# Oral examination: a film crack and the layer beneath it

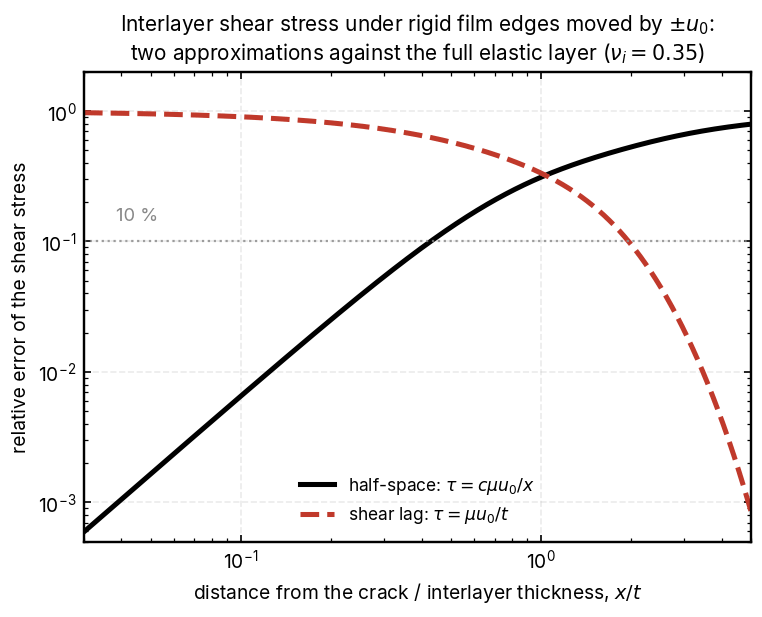

*A cracked stiff film lies on an uncracked elastic interlayer of thickness $t$ and shear modulus $\mu$, bonded to a rigid base. The film edges are idealised as rigid blocks, moved apart by $\pm u_0$ without lifting. Both approximations for the shear stress $\tau$ at distance $x$ from the crack are compared with plane-strain elasticity for the full layer. The number $c$ depends only on the interlayer's Poisson ratio, $\nu_i$.*

**Examiner:** The half-space formula ignores the base. Close to the crack, how should its relative error grow with $x$?

**Student:** In proportion to $x$. Far away the stress is $\mu u_0/t$, so I would add that constant to $c\mu u_0/x$. Compared with the $1/x$ term, a constant gives an error proportional to $x/t$.

**Examiner:** Follow the black curve from $10^{-3}$ up to $10^{-2}$. How far do you move along the horizontal axis?

**Student:** From about 0.04 to a little over 0.12, a factor of roughly three. The error grows tenfold, so it goes as $x^2$. My constant is not there. An error of order $x^2$ in a stress of order $1/x$ means that the missing stress is proportional to $x$.

**Examiner:** What forbids the constant?

**Student:** Symmetry. The two edges move in opposite directions, so the shear stress changes sign across the crack. A constant on each side would have to jump at $x=0$. But the base is a distance $t$ away, and its influence arrives smoothly. A smooth function that changes sign there starts linearly.

**Examiner:** Now find $c$ from the figure, without using its formula.

**Student:** I use the crossing. If both approximations err in the same direction there, equal errors mean equal stresses:

$$\frac{c\mu u_0}{x}=\frac{\mu u_0}{t},\qquad \frac{x}{t}=c.$$

So I drop straight down from the crossing and read $c$ on the horizontal axis.

**Examiner:** The vertical axis is logarithmic. How do you know the direction of the errors?

**Student:** From the two ends. Near the crack, shear lag stays finite while the true stress grows without limit. Far away, the half-space stress dies out while the true one settles at $\mu u_0/t$. Each approximation is too low where it fails. A change of sign would send a curve plunging towards zero error and back up, and neither does that in the range drawn.

**Examiner:** Then what is the true stress at the crossing?

**Student:** Both formulas miss about a third of it, so it is about $1/(1-\tfrac13)=1.5$ times their common value.

**Examiner:** Suppose a small cut continues the film crack to depth $d$ into the interlayer. I reduce $d$ from $t/8$ to $t/32$, keeping $u_0$ fixed. What happens to the force on one film edge, per unit length of crack?

**Student:** The cut ends the $1/x$ law at a distance of about $d$. At $x=t/8$ the black curve is near one per cent, and at $t/32$ it is below a tenth of a per cent. Both cuts therefore end in half-space territory. The disturbed region around the cut shrinks in proportion to $d$ while its stress rises as $1/d$, so its own force stays the same. What is gained is the stretch of $1/x$ stress in between:

$$\Delta F\approx c\mu u_0\int_{t/32}^{t/8}\frac{dx}{x}=c\mu u_0\ln 4\approx1.4\,\mu u_0,$$

with $c$ taken from the crossing.

**Examiner:** The force in excess of shear lag is usually written

$$F=\mu u_0\left[c\ln(t/d)+\beta\right].$$

Show me $\beta$ in the figure.

**Student:** Part of it comes from the interval between the two places where the curves meet the 10 % line. There, neither approximation is good to ten per cent. But that interval sits at fixed values of $x/t$, so a shallower cut leaves its contribution unchanged. Further right, the red curve falls so steeply that the remaining excess adds up to a finite number. The constant force from around the cut also goes into $\beta$.

**Examiner:** And the logarithm?

**Student:** It lies on the left. Each time $d$ shrinks tenfold, the $1/x$ law gains another decade of the horizontal axis, and every such decade carries the same force, $c\mu u_0\ln 10$.